## Depinning at a Hall-cross entrance: a model with one coordinate

A domain wall that enters a wider part of a track must lengthen, and the applied field has to pay for the added wall energy. One wall coordinate and a smooth step in width suffice to find the depinning field in closed form.

### Energy and general criterion

Consider a TbFeCo wire as a model magnet of uniform thickness $t$, magnetised perpendicular to its plane, with net saturation magnetisation $M_s$ and wall energy per area $\sigma$. The premises are:

- The wall is straight and perpendicular to the wire axis. Its position $x$ is the one degree of freedom. The slow variation of the width $w(x)$ enters through this premise.
- $\sigma$ and $M_s$ are uniform. Magnetostatic energy that depends on $x$, other pinning and thermal activation are left out.
- The magnetisation is $+M_s$ behind the wall and $-M_s$ ahead of it. A field $H>0$ along the $+M_s$ direction drives the wall towards $+x$.

A displacement $dx$ reverses the volume $t\,w\,dx$ and lowers the Zeeman energy by $2\mu_0M_sH\,t\,w\,dx$. Hence

$$
E(x)=\sigma t\,w(x)-2\mu_0M_sHt\int_0^x w(x')\,dx',
$$

$$
\frac{dE}{dx}=2\mu_0M_s t\,w\left[\frac{\sigma}{2\mu_0M_s}\frac{d\ln w}{dx}-H\right].
$$

A wall arriving from the left passes if the bracket is negative at every point ahead. The static threshold is therefore

$$
H_{\rm dep}=\frac{\sigma}{2\mu_0M_s}\max_x\frac{d\ln w}{dx},
$$

where the maximum is taken along the path and is positive, so it lies where the track widens in the direction of motion.

### The smallest smooth entrance

Let the width rise from $w_1$ in the wire to $w_2>w_1$ in the cross over a length scale $\ell$:

$$
w(x)=\frac{w_1+w_2\,y}{1+y},\qquad y=e^{x/\ell}.
$$

This profile describes the entrance; the far side of the cross is not part of the model. With

$$
r=\frac{w_2}{w_1},\qquad H_\ell=\frac{\sigma}{2\mu_0M_s\ell},\qquad \eta=\frac{H}{H_\ell},
$$

the equilibrium condition $dE/dx=0$ becomes

$$
\frac{(r-1)\,y}{(1+ry)(1+y)}=\eta .
$$

For $\eta>0$ this is a quadratic equation,

$$
\eta r\,y^2-b\,y+\eta=0,\qquad b=(r-1)-\eta(r+1),
$$

with the solutions

$$
y_\pm=\frac{b\pm\sqrt{b^2-4\eta^2r}}{2\eta r}.
$$

Since $y$ is positive, equilibria require $b\ge 2\eta\sqrt r$, that is, $r-1\ge\eta(1+\sqrt r)^2$. Below the threshold there are two: $y_-$ is an energy minimum, where the wall rests, and $y_+$ is the top of the barrier. They merge at

$$
\boxed{H_{\rm dep}=\frac{\sigma}{2\mu_0M_s\ell}\,
\frac{\sqrt{w_2}-\sqrt{w_1}}{\sqrt{w_2}+\sqrt{w_1}}}
$$

Above this field $dE/dx<0$ everywhere and the wall enters the cross.

### Comparison with the general criterion

The criterion asks for the maximum of

$$
\ell\,\frac{d\ln w}{dx}=\frac{(r-1)y}{(1+ry)(1+y)}=\frac{r-1}{ry+1/y+r+1}.
$$

The denominator is smallest at $y_*=1/\sqrt r$, where it equals $(1+\sqrt r)^2$. The maximum is thus $(\sqrt r-1)/(\sqrt r+1)$, which reproduces the boxed field. The wall is released at

$$
x_*=-\frac{\ell}{2}\ln\frac{w_2}{w_1},\qquad w(x_*)=\sqrt{w_1w_2}.
$$

This point lies before $x=0$, where $dw/dx$ is largest. The relative slope $d\ln w/dx$ sets the threshold, not the slope itself.

### Numbers

Take a model entrance with $w_1=$ 200 nm, $w_2=$ 450 nm and an assumed length scale $\ell=$ 250 nm. The assumed magnetic parameters are $\sigma=$ 0.002 J/m² and $M_s=$ 10⁵ A/m. The results belong to this model.

| Quantity | Value |
|---|---|
| Field scale $\mu_0H_\ell$ | 0.0400 T |
| Depinning field $\mu_0H_{\rm dep}$ | 0.00800 T |
| Release position $x_*$ | −101 nm |
| Width at release | 300 nm |
| $\mu_0H$ from the relative slope at $x=0$ | 0.00769 T |

At an applied $\mu_0H=$ 0.006 T, below the threshold, the wall rests at $x_-=$ −381 nm and the barrier top lies at $x_+=$ 178 nm. As the field rises to $H_{\rm dep}$, both points move to $x_*$.

The plot below shows the field $\mu_0H=(\sigma/2M_s)\,d\ln w/dx$ that holds the wall in equilibrium at each position $x$, for $w_1=$ 200 nm, $w_2=$ 450 nm, $\ell=$ 250 nm, $\sigma=$ 0.002 J/m² and $M_s=$ 10⁵ A/m. The line at the applied field of 0.006 T cuts the curve twice, at the resting position on the left and at the barrier top on the right. The line at $\mu_0H_{\rm dep}$ only touches the maximum, which lies at $x_*$, before $x=0$.

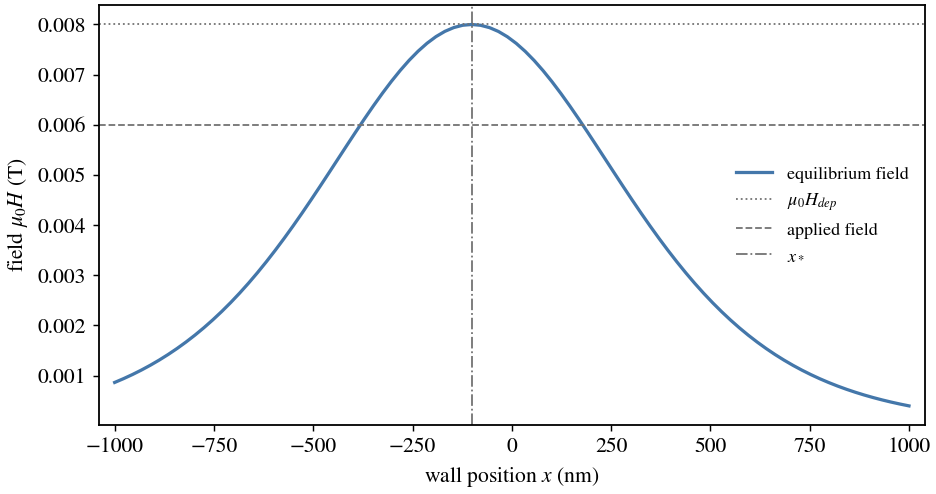

### Direction and limits

Reversing the field makes $\eta$ negative, while $d\ln w/dx$ stays positive. No equilibrium remains: wall tension and field both push the wall towards the narrow wire, so this entrance has zero depinning field in that direction.

The boxed result can also be written as

$$
H_{\rm dep}=H_\ell\tanh\!\left(\frac14\ln\frac{w_2}{w_1}\right).
$$

For a small width contrast it tends to $H_\ell(w_2-w_1)/(4w_1)$. For $w_2/w_1\to\infty$ at fixed $\ell$ it approaches $H_\ell$. Within the model, widening the cross further cannot raise the threshold above $H_\ell$, whereas shortening $\ell$ at fixed widths raises it as $1/\ell$.